NEGATIVE APPARENT ACTIVATION ENERGY IN INITIATED CVD
Glycidyl methacrylate with tert-butyl peroxide

1. Quantities and conventions

A hot filament splits the initiator in the gas. Radicals and intact monomer reach a cooler substrate at temperature T, where the polymer grows.

Areal concentrations (number per area):
  M = adsorbed monomer
  I = adsorbed primary radicals, which have not yet added a monomer
  Λ = active chain ends, summed over all chain lengths
  N = adsorption sites for monomer

Rates (number per area and time):
  r_i = chain starts
  r_p = propagation steps

Growth rate G is film thickness per time. Energies are molar, R is the gas constant, and
  β = 1/(RT).

The apparent activation energy is the local Arrhenius slope
  E_app = −R d ln G/d(1/T) = −d ln G/dβ.
The derivative is taken at fixed monomer pressure P, fixed filament temperature and fixed supply of radicals to the substrate. A negative E_app means that G falls when the substrate is heated.

Rate constants follow k_j = A_j exp(−E_j β) with constant A_j and E_j. The adsorption heat Q is positive when adsorption releases heat.

2. Premises

(a) Peroxide molecules split at the O–O bond on the filament. The resulting radicals stick to the substrate at a captured flux J_c that does not depend on T.
(b) A primary radical on the surface either desorbs or adds to the C=C bond of an adsorbed monomer. The second event starts a chain.
(c) Chains grow by adding adsorbed monomer at the C=C bond. The epoxide ring is inert. All chain ends share one k_p and one k_t.
(d) Chain ends disappear by reacting in pairs. Burial, desorption and reaction with primary radicals are left out.
(e) Monomer adsorption follows the Langmuir model, is dilute, and stays near equilibrium.
(f) Chains are long: r_i ≪ r_p.
(g) The film volume v per repeat unit and the site density N do not depend on T.

3. Adsorbed monomer

Let k_a P(N − M) be the adsorption rate and k_d M the desorption rate. Without consumption they are equal, so the coverage θ = M/N is
  θ = KP/(1 + KP), K = k_a/k_d.

The heat Q is defined by the van 't Hoff slope
  Q = d ln K/dβ,
and is taken as constant, so K = K₀ exp(Qβ). The sign follows from the convention: releasing heat on adsorption makes K fall on heating.

Differentiate ln θ = ln(KP) − ln(1 + KP) at fixed P:
  d ln θ/dβ = Q − Q KP/(1 + KP) = (1 − θ)Q.

Dilute limit, KP ≪ 1:
  M = NKP, d ln M/dβ = Q.   (1)

Consumption adds a loss r_m = r_p + r_i, since each chain start also uses one monomer. For M ≪ N the balance reads
  k_a PN = k_d M + r_m,
hence
  M = NKP [1 − r_m/(k_a PN)].
Equation (1) therefore needs r_m ≪ k_a PN: the film must take up a small part of the monomer that adsorbs.

4. Steady chain ends

Convention: k_t Λ² counts termination events per area and time. Each event removes two chain ends. Propagation moves a chain end but does not change their number. Thus
  dΛ/dt = r_i − 2k_t Λ².

Setting the derivative to zero gives the positive root
  Λ_s = √(r_i/(2k_t)).   (2)

For constant r_i and Λ(0) = 0 the solution is
  Λ(t) = Λ_s tanh(t/τ), τ = 1/√(2k_t r_i).
Check: the left side is (Λ_s/τ) sech²(t/τ) = r_i sech²(t/τ), and the right side is r_i[1 − tanh²(t/τ)], which is the same.

The steady form holds for t ≫ τ. At constant M, start-up costs a thickness
  G ∫₀^∞ [1 − tanh(t/τ)] dt = Gτ ln 2.

5. Growth law

Propagation needs one chain end and one adsorbed monomer:
  r_p = k_p MΛ_s = k_p M √(r_i/(2k_t)).

With long chains the film gains volume v per propagation step:
  G = v k_p M √(r_i/(2k_t)).   (3)

So G scales as M√r_i at fixed T. The square root comes from pairwise termination: four times as many chain starts sustain twice as many chain ends.

6. Apparent activation energy

Insert (1) in (3) and take the logarithm:
  ln G = ln(vNP/√2) + ln k_p + ln K + ½ ln r_i − ½ ln k_t.

The first term is constant. Define the total temperature slope of chain starting under the same fixed conditions:
  E_i = −d ln r_i/dβ.

Apply −d/dβ term by term:
  ln k_p contributes +E_p,
  ln K contributes −Q,
  ½ ln r_i contributes +½E_i,
  −½ ln k_t contributes −½E_t.

Sum:
  E_app = E_p + ½(E_i − E_t) − Q.   (4)

Consequences:
- E_app is negative if and only if Q > E_p + ½(E_i − E_t).
- All elementary activation energies may be positive while E_app is negative. Heating speeds up each propagation encounter but removes monomer from the surface.
- Writing the termination loss as k_t′Λ² with k_t′ = 2k_t changes a constant factor and leaves (4) unchanged.

7. What E_i contains

E_i is a slope of the whole rate r_i. It equals the barrier of the radical addition step if I and M do not vary with T. By (1), M varies with T, so r_i has to be worked out.

Let k_x be the desorption constant of a primary radical and k_1 the constant for its addition to monomer. Steady I requires
  J_c = k_x I + k_1 MI, so I = J_c/(k_x + k_1 M).

Chain starting then has the rate
  r_i = k_1 MI = J_c φ,
  φ = y/(1 + y), y = k_1 M/k_x.   (5)

Here φ is the probability that a captured radical starts a chain before it desorbs.

Slope of y, using (1):
  −d ln y/dβ = E_1 − E_x − Q.

Slope of φ: from ln φ = ln y − ln(1 + y),
  d ln φ = [1 − y/(1 + y)] d ln y = (1 − φ) d ln y.

Since J_c is fixed,
  E_i = (1 − φ)(E_1 − E_x − Q).   (6)

The adsorption heat thus enters a second time, through initiation. Insert (6) in (4) and collect the terms in Q:
  E_app = E_p − ½E_t + ½(1 − φ)(E_1 − E_x) − nQ,   (7)
  n = 1 + ½(1 − φ).

The number n is also the pressure order. At fixed T, M ∝ P and d ln r_i/d ln P = 1 − φ, so (3) gives
  d ln G/d ln P = 1 + ½(1 − φ) = n.

Two limits:

Capture-limited, φ → 1. Every captured radical starts a chain.
  E_i = 0, n = 1,
  E_app = E_p − ½E_t − Q.

Desorption-limited, φ → 0. Most captured radicals leave before they react.
  E_i = E_1 − E_x − Q, n = 3/2,
  E_app = E_p + ½(E_1 − E_x − E_t) − (3/2)Q.

Equation (4) covers both limits, provided that E_i is the full slope. Using the bare barrier E_1 in its place would omit radical desorption and the loss of monomer partners.

8. Two changes of condition

Finite coverage. Replace Q by (1 − θ)Q wherever the slope of M enters. Then
  E_app = E_p − ½E_t + ½(1 − φ)(E_1 − E_x) − n(1 − θ)Q.
At the same φ, this lies above the dilute result by nθQ.

Fixed relative pressure. Let P = S P_sat(T), where P_sat is the saturation pressure at substrate temperature and S is held constant. Let H be the heat of vaporisation, with
  d ln P_sat/dβ = −H.
This is the Clausius–Clapeyron relation for an ideal vapour with negligible liquid volume.

The pressure now changes with T, and G varies as the local power n of P. Hence
  E_app(S fixed) = E_app(P fixed) + nH.   (8)

In (7) the term −nQ becomes −n(Q − H). If Q = H, the adsorption contribution cancels. The sign of an apparent activation energy can therefore depend on which pressure variable is held.

9. Numerical illustration

The system is a model of glycidyl methacrylate growth initiated by tert-butyl peroxide. Its results belong to the assumed parameters.

Given conditions:
  substrate temperatures T₀ = 310 K and T₁ = 320 K
  monomer pressure P = 10 Pa, the same at both temperatures
  run time 600 s
  monomer mass m = 142.15 amu

Assumed energies, in kJ/mol:
  propagation E_p = 22
  termination E_t = 6
  radical addition E_1 = 25
  radical desorption E_x = 30
  monomer adsorption Q = 55
  vaporisation H = 50

Assumed values at T₀:
  KP = 0.02
  N = 5 × 10¹⁴ cm⁻²
  k_p = 2 × 10⁻¹⁰ cm²/s
  k_t = 10⁻⁹ cm²/s
  J_c = 10¹² cm⁻² s⁻¹
  y = 0.25
  film density ρ = 1.1 g/cm³
  monomer sticking probability s = 0.5

Step 1: chain starts at T₀.
  φ = y/(1 + y) = 0.200
  r_i = J_c φ = 2.00 × 10¹¹ cm⁻² s⁻¹

Step 2: surface populations.
  M = NKP = 1.00 × 10¹³ cm⁻²
  Λ_s = √(r_i/(2k_t)) = 1.00 × 10¹⁰ cm⁻²

Step 3: growth.
  r_p = k_p MΛ_s = 2.00 × 10¹³ cm⁻² s⁻¹
  v = m/ρ = 0.215 nm³
  G(T₀) = v r_p = 0.0429 nm/s

Step 4: check the premises at T₀.

Long chains: r_p/r_i = 100. Counting the monomer added in chain starts would raise G by the fraction r_i/r_p = 0.0100.

Steady state: τ = 0.0500 s, far below the run time. The start-up deficit Gτ ln 2 is 0.00149 nm, against a run thickness of 25.8 nm.

Adsorption equilibrium: kinetic theory for an ideal gas, taken at T₀, gives the adsorption flux
  k_a PN = sP/√(2πm k_B T₀) = 6.28 × 10¹⁸ cm⁻² s⁻¹.
The consumed fraction is r_m/(k_a PN) = 3.22 × 10⁻⁶, so M follows its equilibrium value closely.

Step 5: apparent activation energy at T₀.
From (6),
  E_i = −48 kJ/mol.
From (4),
  E_app = E_p + ½(E_i − E_t) − Q = −60 kJ/mol.

The pressure order is n = 1.40. The adsorption heat contributes −nQ = −77 kJ/mol, and the other terms in (7) contribute 17 kJ/mol. Monomer adsorption thus sets the sign.

The finite-coverage shift at the same φ is nθQ = 1.51 kJ/mol. It leaves E_app negative.

Step 6: heat the substrate to T₁ at the same P and J_c.
Each rate constant is scaled by its own Arrhenius factor, and M by exp[Q(β₁ − β₀)]. Then
  φ(T₁) = 0.108
  G(T₁) = 0.0204 nm/s
  G(T₁)/G(T₀) = 0.474

The two-temperature slope is
  E₀₁ = −ln[G(T₁)/G(T₀)]/(β₁ − β₀) = −61.5 kJ/mol.

It differs from the value at T₀ because φ changes. Integrating the definition of E_app shows that E₀₁ is the average of E_app over β between the two temperatures. The local value at T₁ is −62.8 kJ/mol, and E₀₁ lies between the two local values.

Step 7: hold the relative pressure instead.
Equation (8) gives at T₀
  E_app(S fixed) = 10 kJ/mol.
The same surface kinetics now has a positive apparent activation energy. At fixed pressure it is −60 kJ/mol, and the film grows more slowly on the warmer substrate.

Step 7 is plotted as the growth rate G against substrate temperature, once at fixed P = 10 Pa and once at the fixed S that gives this same pressure at T₀ = 310 K, with J_c held at 10¹² cm⁻² s⁻¹ in both cases. The curves cross at T₀: on heating, G falls at fixed P but rises at fixed S.

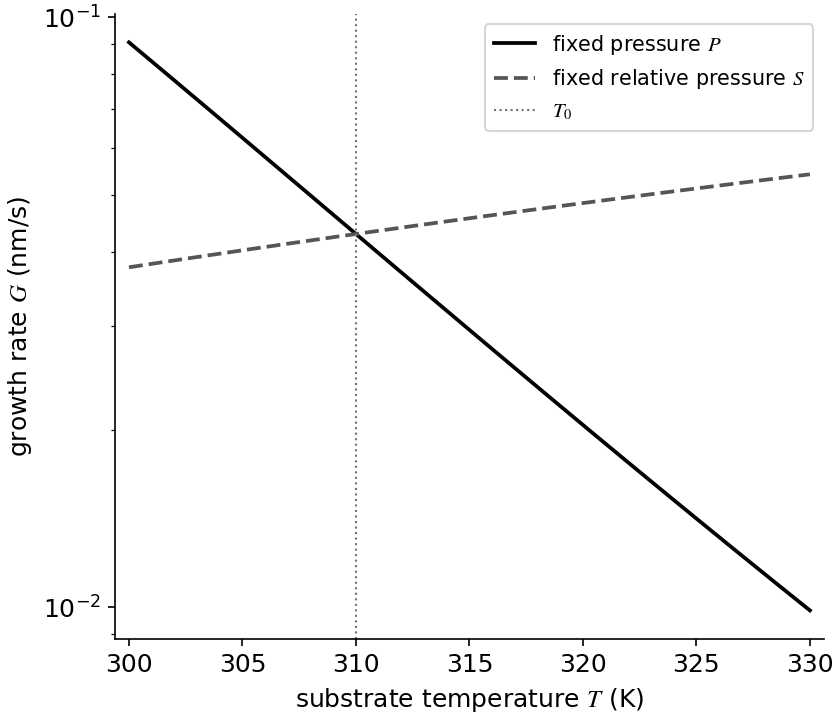

